# Thiele modulus for early precursor infiltration

## Question

A poly(methyl methacrylate) (PMMA) film of thickness $h$ lies on an impermeable substrate. Its free surface is exposed to titanium tetrachloride (TiCl₄) vapour from time $t=0$. Dissolved TiCl₄ diffuses into the film and is trapped there.

(a) Find the steady concentration profile of dissolved precursor while the trapping sites are unsaturated.
(b) Find the uptake relative to that of a film without a concentration gradient.
(c) Find how the start-up from an empty film changes the uptake of a finite exposure.
(d) Bound the error made by treating the sites as unsaturated.
(e) Evaluate the results for a model film.

## Premises and conventions

1. The coordinate $x$ runs from the free surface ($x=0$) to the substrate ($x=h$). The film is laterally uniform, and $h$ is constant.
2. $c(x,t)$ is the number of dissolved, mobile molecules per volume of film. They obey Fick's law with constant diffusivity $D$, so the flux towards the substrate is $J=-D\,\partial c/\partial x$.
3. The vapour holds the surface at $c(0,t)=c_s$ for $t>0$. The substrate passes no flux, so $\partial c/\partial x=0$ at $x=h$. The film starts empty: $c(x,0)=0$.
4. Each trapping site binds one molecule irreversibly. With $s(x,t)$ free sites per volume and a rate constant $\kappa$, the trapping rate per volume is $\kappa s c$. Initially $s=s_0$ everywhere.
5. "Unsaturated" means that $s$ is replaced by $s_0$. Trapping is then first order, with $k=\kappa s_0$.
6. "Uptake" means trapped molecules per film area; dissolved molecules are not counted. The gradient-free reference film has the same $h$, $k$ and $c_s$, with $c=c_s$ at every depth from $t=0$.

## Solution

### (a) Steady profile

In a slice of thickness $dx$, the number of mobile molecules changes by the difference of the fluxes through its faces and by trapping. Per volume this gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2}-kc .$$

In the steady state the left side vanishes. Define

$$z=\frac{x}{h},\qquad \phi=h\sqrt{\frac{k}{D}},\qquad U(z)=\frac{c}{c_s}.$$

Since $d^2/dx^2=h^{-2}\,d^2/dz^2$, the steady equation and its boundary conditions become

$$U''=\phi^2U,\qquad U(0)=1,\qquad U'(1)=0 .$$

The general solution can be centred on the substrate:

$$U=A\cosh[\phi(1-z)]+B\sinh[\phi(1-z)] .$$

Its derivative at $z=1$ is $-\phi B$, so the no-flux condition gives $B=0$. The surface condition gives $A\cosh\phi=1$. Therefore

$$\boxed{\frac{c_{\rm ss}(x)}{c_s}=\frac{\cosh[\phi(1-x/h)]}{\cosh\phi}}$$

Both constants are fixed, so this steady solution is unique. At the substrate it gives $c_{\rm ss}(h)/c_s=1/\cosh\phi$.

### (b) Relative uptake

The steady trapping rate per area is the integral of $kc_{\rm ss}$ over depth:

$$\int_0^h kc_{\rm ss}\,dx
=\frac{kc_sh}{\cosh\phi}\int_0^1\cosh[\phi(1-z)]\,dz
=\frac{kc_sh}{\cosh\phi}\,\frac{\sinh\phi}{\phi}.$$

The gradient-free film traps at the rate $kc_sh$. The ratio of the two rates is

$$\boxed{\eta=\frac{\tanh\phi}{\phi}}$$

The flux through the free surface gives an independent check. From the profile,

$$J(0)=-D\left.\frac{dc_{\rm ss}}{dx}\right|_{0}
=\frac{Dc_s\phi}{h}\tanh\phi .$$

Because $D/h^2=k/\phi^2$, this equals $kc_sh\tanh\phi/\phi$. In the steady state, every molecule that enters is trapped.

Two limits follow:

- For $\phi\to0$, the expansion $\tanh\phi=\phi-\phi^3/3+\dots$ gives $\eta=1-\phi^2/3+\dots$. The uptake rate tends to $kc_sh$, which is proportional to thickness.
- For $\phi\to\infty$, $\tanh\phi\to1$ and $\eta\phi\to1$. The uptake rate tends to $c_s\sqrt{kD}$, which does not depend on thickness.

The curve of $\eta$ leaves the thin-film limit 1 and bends smoothly onto the thick-film limit $1/\phi$ as $\phi$ increases. Plotted is the steady rate ratio against the Thiele modulus, both on logarithmic axes; no other parameter enters. The two limits cross at $\phi=1$, where the full result is 0.762.

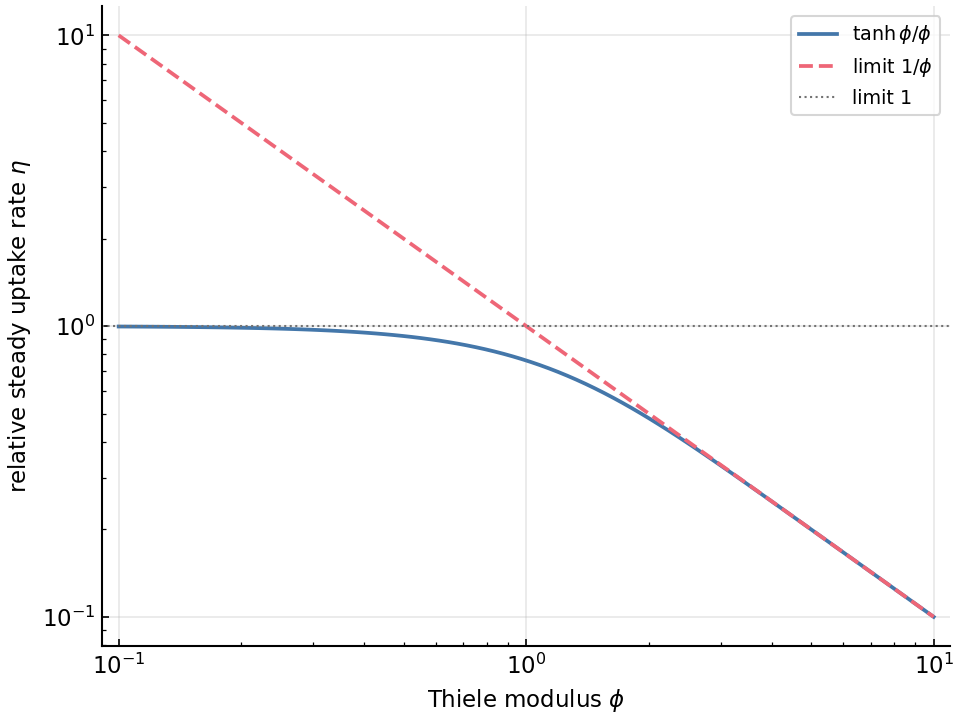

### (c) Start-up from an empty film

Write $c=c_{\rm ss}+v$. The difference $v$ obeys the same linear diffusion–trapping equation, with

$$v(0,t)=0,\qquad \left.\frac{\partial v}{\partial x}\right|_{h}=0,\qquad v(x,0)=-c_{\rm ss}(x).$$

Separation of variables gives the modes $\sin(\mu_nz)\,e^{-\lambda_nt}$. The condition at the substrate requires $\cos\mu_n=0$, so

$$\mu_n=\left(n+\tfrac12\right)\pi,\quad n=0,1,2,\dots,\qquad
\lambda_n=k+\frac{D\mu_n^2}{h^2}=\frac{k(\mu_n^2+\phi^2)}{\phi^2}.$$

These sines are the eigenfunctions of a regular Sturm–Liouville problem on a finite interval. They therefore form a complete orthogonal set, with $\int_0^1\sin^2(\mu_nz)\,dz=1/2$.

**Coefficients.** Let $S=\sin(\mu_nz)$. Since $U''=\phi^2U$ and $S''=-\mu_n^2S$, integration by parts gives

$$(\phi^2+\mu_n^2)\int_0^1SU\,dz=\int_0^1(SU''-S''U)\,dz=\Big[SU'-S'U\Big]_0^1=\mu_n .$$

The upper limit contributes zero because $U'(1)=S'(1)=0$. The lower limit contributes $S'(0)U(0)=\mu_n$. Division by the norm $1/2$ gives the coefficients of $U$, and hence

$$\frac{c}{c_s}=U(z)-\sum_{n=0}^{\infty}\frac{2\mu_n}{\mu_n^2+\phi^2}\sin(\mu_nz)\,e^{-\lambda_nt}.$$

All $\lambda_n$ are positive, so the concentration approaches the profile of part (a).

**Depth average.** Since $\int_0^1\sin(\mu_nz)\,dz=1/\mu_n$,

$$\int_0^1\frac{c}{c_s}\,dz=\eta-\sum_{n=0}^{\infty}\frac{2e^{-\lambda_nt}}{\mu_n^2+\phi^2}.$$

Integrating the expansion of $U$ itself in the same way gives

$$\sum_{n=0}^{\infty}\frac{2}{\mu_n^2+\phi^2}=\eta=\frac{\tanh\phi}{\phi}.$$

**Trapped amount.** Let $M(t)$ be the number of molecules trapped per area up to time $t$. Multiplying the depth average by $kc_sh$ and integrating over time gives

$$M(t)=kc_sh\left[\eta t-\sum_{n=0}^{\infty}\frac{2(1-e^{-\lambda_nt})}{(\mu_n^2+\phi^2)\lambda_n}\right].$$

Once the exponentials have decayed, the bracket becomes $\eta(t-t_L)$, with the lag time

$$t_L=\frac{\phi^2}{k\eta}\sum_{n=0}^{\infty}\frac{2}{(\mu_n^2+\phi^2)^2}.$$

Differentiating the sum for $\eta$ with respect to $\phi$ evaluates this series:

$$\sum_{n=0}^{\infty}\frac{2}{(\mu_n^2+\phi^2)^2}
=-\frac{1}{2\phi}\frac{d\eta}{d\phi}
=\frac{1}{2\phi^2}\left(\frac{\tanh\phi}{\phi}-\frac{1}{\cosh^2\phi}\right).$$

Substitute this into $t_L$, divide by $\eta$, and use $\sinh\phi\cosh\phi=\tfrac12\sinh2\phi$:

$$\boxed{t_L=\frac{1}{2k}\left(1-\frac{2\phi}{\sinh2\phi}\right)}$$

For $\phi\to0$ at fixed $h$ and $D$, this tends to $h^2/(3D)$. For every $\phi>0$ it is less than $1/(2k)$.

**Finite exposure.** The gradient-free film traps $kc_sht$. Let $E(t)=M(t)/(kc_sht)$. The terms containing exponentials are positive, and each exponential is at most $e^{-\lambda_0t}$. Therefore

$$\eta\left(1-\frac{t_L}{t}\right)\le E(t)\le
\eta\left[1-\frac{t_L}{t}\left(1-e^{-\lambda_0t}\right)\right].$$

The ratio $\eta$ of part (b) is thus the ratio of steady rates. The ratio of accumulated amounts approaches it from below as $t_L/t$ and $e^{-\lambda_0t}$ tend to zero.

### (d) Error from site consumption

Now restore the free-site density $s$. The equations are

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\kappa sc,\qquad
\frac{\partial s}{\partial t}=-\kappa sc .$$

Trapping is a sink, so the maximum principle for diffusion gives $0\le c\le c_s$. Integrating the site equation at fixed depth then gives

$$s=s_0\exp\left(-\kappa\int_0^tc\,dt'\right)\ge s_0e^{-\kappa c_st}\ge s_0(1-\varepsilon),\qquad
\varepsilon=\kappa c_st=\frac{kc_st}{s_0}.$$

Thus at most a fraction $\varepsilon$ of the sites at any depth has been consumed by time $t$. The following steps, for $\varepsilon<1$, carry this bound over to the uptake.

Let $c_1$ and $M$ denote the solution with constant $k$, and let $c$ and $M_{\rm true}$ include site consumption. The difference $d=c-c_1$ satisfies

$$\frac{\partial d}{\partial t}=D\frac{\partial^2d}{\partial x^2}-\kappa sd+(k-\kappa s)c_1 .$$

The last term is nonnegative because $s\le s_0$. Also, $d$ starts at zero, vanishes at the surface and has no flux at the substrate. The maximum principle gives $d\ge0$, hence $c\ge c_1$.

*Lower bound.* At each depth and time up to $t$,

$$\kappa sc\ge(1-\varepsilon)kc_1 .$$

Integration over depth and time gives $M_{\rm true}\ge(1-\varepsilon)M$.

*Upper bound.* The trapped amount equals the total inflow minus the dissolved amount. Since $c\ge c_1$ in the film and $c=c_1$ at $x=0$, the surface slope of $c$ is at least that of $c_1$. The inflow $-D\,\partial c/\partial x$ at $x=0$ is therefore no larger than in the constant-$k$ problem. The dissolved amount is no smaller. Hence $M_{\rm true}\le M$.

Together,

$$\boxed{(1-\varepsilon)M(t)\le M_{\rm true}(t)\le M(t)}$$

The unsaturated-site result is therefore an early-exposure result: its relative error is at most $\varepsilon=kc_st/s_0$. The steady rate ratio additionally requires the start-up terms of part (c) to have decayed.

### (e) Numerical illustration: TiCl₄ in a PMMA film

The film thickness is 60 nm and the exposure lasts 200 s. The following parameters are assumed for a model film:

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 10⁻¹² cm²/s |
| Trapping constant $k$ | 0.05 s⁻¹ |
| Surface concentration $c_s$ | 10¹⁹ cm⁻³ |
| Initial site density $s_0$ | 5 × 10²¹ cm⁻³ |

**Modulus and profile.** The length $\sqrt{D/k}$ is 44.7 nm, so $\phi=h\sqrt{k/D}$ is 1.34. The steady concentration, relative to the surface, is 0.604 at half depth and 0.489 at the substrate.

**Steady uptake.** The ratio $\eta=\tanh\phi/\phi$ is 0.650. The steady trapping rate $kc_sh\eta$ is 1.95 × 10¹² molecules per cm² per second.

**Start-up.** The lag time $t_L$ is 6.32 s. The slowest mode has decayed by the factor $e^{-\lambda_0t}$, which is 5.1 × 10⁻¹¹. Both ends of the bracket in part (c) then give $E(t)$ as 0.629 to the figures shown. The constant-$k$ uptake $M=kc_shtE$ is 3.78 × 10¹⁴ molecules per cm².

**Site consumption.** The bound $\varepsilon=kc_st/s_0$ is 2.0 %. The uptake with site consumption included therefore lies between 3.70 × 10¹⁴ and 3.78 × 10¹⁴ molecules per cm².

For this model film, the steady TiCl₄ uptake rate is 65.0 % of the gradient-free rate, and the constant-$k$ uptake accumulated over the whole exposure is 62.9 % of the gradient-free amount.